# Electroresistance of a BaTiO₃/SrTiO₃ barrier: limits and scaling

## Model

I take identical metal electrodes at zero bias, a ferroelectric layer of thickness $a$ and permittivity $\varepsilon_F$, then a linear dielectric of thickness $b$ and permittivity $\varepsilon_D$ (both relative). $P$ is fixed in size, normal to the layers, and positive towards the dielectric; $e>0$. There is no free charge at the oxide interface. Linear Thomas–Fermi screening gives each electrode a potential drop $D\ell/\varepsilon_0$, where $\ell$ is the screening length divided by the electrode's relative permittivity.

With $s=2\ell$ and $h=s+b/\varepsilon_D$, the drops sum to zero:

$$Dh+\frac{a(D-P)}{\varepsilon_F}=0\quad\Rightarrow\quad D=\frac{Pa}{a+\varepsilon_F h}.$$

The electron's energy shift $u(x)$ is piecewise linear. It runs from $u_0=eD\ell/\varepsilon_0$ at the left electrode to $-u_i=-eD(\ell+b/\varepsilon_D)/\varepsilon_0$ at the oxide interface, then to $-u_0$. The dielectric on one side breaks the symmetry. Reversing $P$ reverses $u$, so the mean barriers change by

$$\Delta_F=\frac{eDb}{\varepsilon_0\varepsilon_D},\qquad \Delta_D=\frac{eDh}{\varepsilon_0}.$$

Both barriers are lower for $P>0$, my "on" state.

For tunnelling I use WKB at the Fermi energy and normal incidence, with equal prefactors in both states. Both oxides share mass $m$ and bare height $U>|u|$. With $\kappa=\sqrt{2mU}/\hbar$,

$$\ln\frac{G_{on}}{G_{off}}=2\kappa\int_0^{a+b}\left[\sqrt{1-u/U}-\sqrt{1+u/U}\right]dx.$$

Even orders cancel. The first order is $\Lambda=\kappa(a\Delta_F+b\Delta_D)/U$, or

$$\Lambda=q\,\frac{ab\,(h+a/\varepsilon_D)}{a+\varepsilon_F h},\qquad q=\frac{\kappa eP}{\varepsilon_0U}.$$

Dimensional check: $\kappa$ and $eP/(\varepsilon_0U)$ are inverse lengths, so $q$ is an inverse area and multiplies an area.

The cubic term, integrated over the linear segments, gives

$$\ln\frac{G_{on}}{G_{off}}=\Lambda\left[1+\frac{u_0^2+u_i^2}{16U^2}+\dots\right].$$

## Numbers

I choose 6 cells of BaTiO₃ and 5 of SrTiO₃, using bulk lattice constants $c=$ 4.034 Å (Wikipedia) and 3.905 Å (Zhang 2017). Hence $a=$ 2.42 nm and $b=$ 1.95 nm. With $P$ fixed, I let the high-frequency mean $\varepsilon_F=$ 5.75 (He 2017) describe the remaining response; $\varepsilon_D=$ 310 is the static value (Hong 2013).

Assumed model parameters: $P=$ 0.2 C/m², $\ell=$ 0.01 nm, $U=$ 1 eV, and $m$ equal to the free-electron mass.

The model gives $D=$ 0.188 C/m², $u_0=$ 0.213 eV, $u_i=$ 0.347 eV and $\Lambda=$ 7.25. The cubic correction adds 1.0 percent to the logarithm. The full WKB integral gives $G_{on}/G_{off}=$ 1530.

## Ferroelectric thickness

I split the result:

$$\Lambda=qb\left[\frac{a}{\varepsilon_D}+\left(1-\frac{\varepsilon_F}{\varepsilon_D}\right)\frac{ha}{a+\varepsilon_Fh}\right].$$

- Small $a$: $\Lambda\simeq\dfrac{qab}{\varepsilon_F}\left[1-\left(1-\dfrac{\varepsilon_F}{\varepsilon_D}\right)\dfrac{a}{\varepsilon_Fh}\right]$.
- Large $a$: $\Lambda\simeq qb\left[\dfrac{a}{\varepsilon_D}+\left(1-\dfrac{\varepsilon_F}{\varepsilon_D}\right)h\left(1-\dfrac{\varepsilon_Fh}{a}\right)\right]$.

Screening saturates around $a=\varepsilon_Fh=$ 0.151 nm, less than one cell. The linear term overtakes the saturated one at $a=(\varepsilon_D-\varepsilon_F)h=$ 8.00 nm. My layer lies between.

Splitting $\Lambda$ into a linear and a saturating term gives the curves plotted here against $a$, with $b=$ 1.95 nm, $\ell=$ 0.01 nm, $P=$ 0.2 C/m², $U=$ 1 eV and the permittivities and mass held at the values above. The saturating term carries $\Lambda$ in thin layers and levels off beyond $\varepsilon_Fh$, so $\Lambda$ rises only slowly around my layer. Past $(\varepsilon_D-\varepsilon_F)h$ the linear term is the larger one and $\Lambda$ climbs more steeply again.

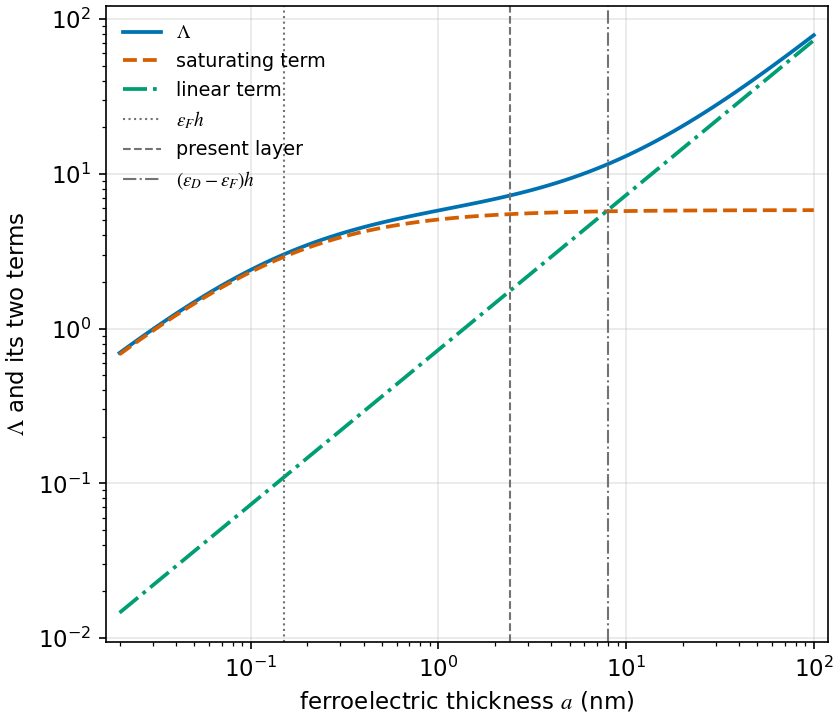

## Dielectric, screening and permittivities

Let $g=a/\varepsilon_F$ and $S=s+g$. Three dependences share the form $\Lambda=A(x+x_1)/(x+x_2)$:

| $x$ | $A$ | $x_1$ | $x_2$ | Present $x$, $x_1$, $x_2$ |
|---|---|---|---|---|
| $b$ | $qgb$ | $\varepsilon_Ds+a$ | $\varepsilon_DS$ | 1.95, 8.62, 137 nm |
| $s$ | $qgb$ | $(a+b)/\varepsilon_D$ | $g+b/\varepsilon_D$ | 0.0200, 0.0141, 0.427 nm |
| $1/\varepsilon_D$ | $qg(a+b)$ | $s/(a+b)$ | $S/b$ | 0.00323, 0.00457, 0.226 |

The limits are

$$\Lambda\simeq A\frac{x_1}{x_2}\left[1+x\left(\frac1{x_1}-\frac1{x_2}\right)\right]\ (x\to0),\qquad \Lambda\simeq A\left[1-\frac{x_2-x_1}{x}\right]\ (x\to\infty).$$

So $\Lambda$ survives $\ell\to0$, but vanishes at $b=0$.

For $\varepsilon_F$, $\Lambda\propto(1+\varepsilon_F/\varepsilon_c)^{-1}$ with $\varepsilon_c=a/h=$ 92.0. The factor is $1-\varepsilon_F/\varepsilon_c$ well below $\varepsilon_c$ and $(\varepsilon_c/\varepsilon_F)(1-\varepsilon_c/\varepsilon_F)$ well above.

I must check $|u|<U$ in the large-$x$ limits. There $u_i$ tends to $V=ePg/\varepsilon_0=$ 9.51 eV for $b$ and $1/\varepsilon_D$, and to $V/2$ for $s$. Both exceed $U$, so my parameters close all three limits. For $b$, the condition $u_i=U$ gives

$$b_{max}=\varepsilon_D\frac{US-V\ell}{V-U}=\text{12.6}\ \text{nm},$$

between $x_1$ and $x_2$.

## Polarisation, height and mass

At first order $\Lambda\propto P\sqrt{m/U}$. With the cubic and higher corrections to the logarithm neglected, the ratio is $e^{\Lambda}$, which is approximately $1+\Lambda+\Lambda^2/2$ for $\Lambda\ll1$ and exponentially large for $\Lambda\gg1$. Changing one parameter at a time, $\Lambda=1$ falls at $P=$ 0.0276 C/m², $U=$ 52.6 eV, or $m=$ 0.0190 free-electron masses.

The relative cubic correction scales as $P^2/U^2$ and does not depend on $m$. The expansion's premise $u_i<U$ ends at $P=$ 0.577 C/m² for fixed $U$, or at $U=$ 0.347 eV for fixed $P$.